# How long is the wave?

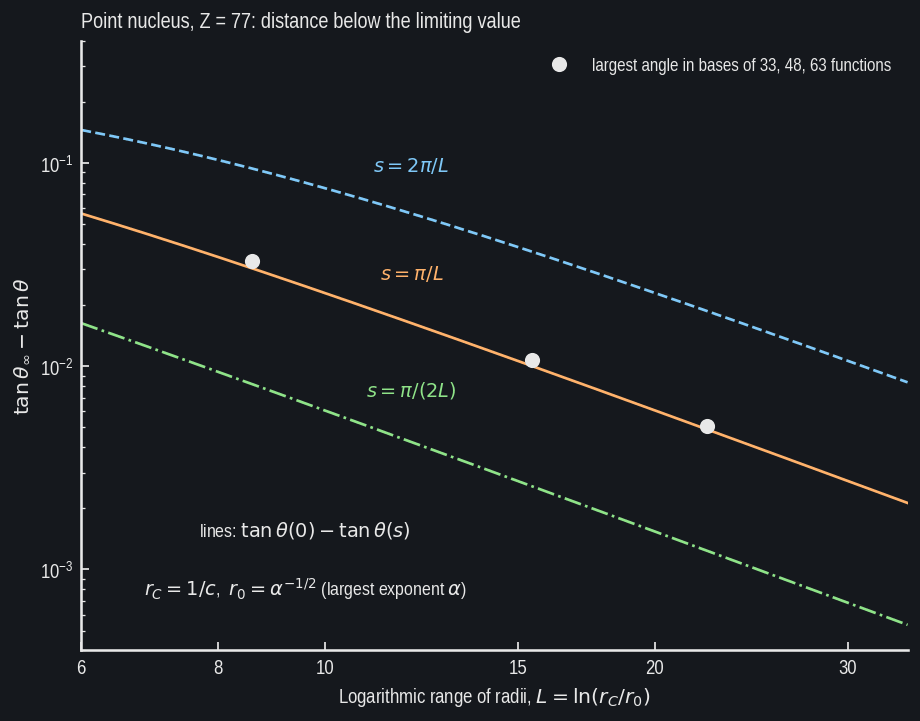

We have one electron around a point nucleus with the charge of iridium. Its Dirac wave function has a large and a small component, and $\tan\theta$ is the size of the small one divided by the size of the large one. The white points come from calculations in three finite basis sets. Each shows how far the largest ratio among the positive-energy states stays below its limit, $\tan\theta_\infty=1.259$.

Very close to a point nucleus, no radius is special. The natural waves there oscillate in $\ln r$, and $s$ is their wave number. Each $s$ has its own ratio, $\tan\theta(s)$, and the limit belongs to $s=0$, an infinitely long wave. So what $s$ does a finite basis reach? That is our hidden parameter.

Start with the green line. Read its height at $L=10$, then at $L=20$. I get about $6\times10^{-3}$ and $1.5\times10^{-3}$, a factor of four. Doubling $L$ halved $s$, so the shortfall goes as $s^2$: the ratio has a smooth, rounded maximum at $s=0$.

All three lines use the same function $\tan\theta(s)$. They differ only in the number that multiplies $1/L$, and none of them was fitted to the points. Now let the points choose. Which line do they follow? Read its label.

Compare that label with a string of length $L$, fixed at both ends. Its longest standing wave has wavelength $2L$, so its wave number is $2\pi/(2L)$. The basis behaves like a box in $\ln r$, with half a wave inside. The inner wall is $r_0$, roughly the radius of the tightest basis function. The outer wall is $r_C$, where the electron's rest mass begins to matter.

Three points support this picture; they don't prove it. Look closely and you'll see them sitting slightly above their line. A slightly shorter box would do that, and these walls are soft, so their positions are only rough.

Now use the box. Suppose we want the shortfall of the rightmost point to be ten times smaller. With the square law, $L$ must grow by $\sqrt{10}$, from about 22 to about 70. But $L$ is a logarithm. The tightest function would have to shrink by a factor of $e^{48}$, nearly $10^{21}$.

A real iridium nucleus ends the game much earlier. Its radius is about $5.4\times10^{-5}$ Å, and $r_C$ is $3.86\times10^{-3}$ Å. The ratio is about 71, and its logarithm is 4.3. Try to find that on the horizontal axis: real iridium lies off the left edge, in a box too short for the long waves that approach the limit.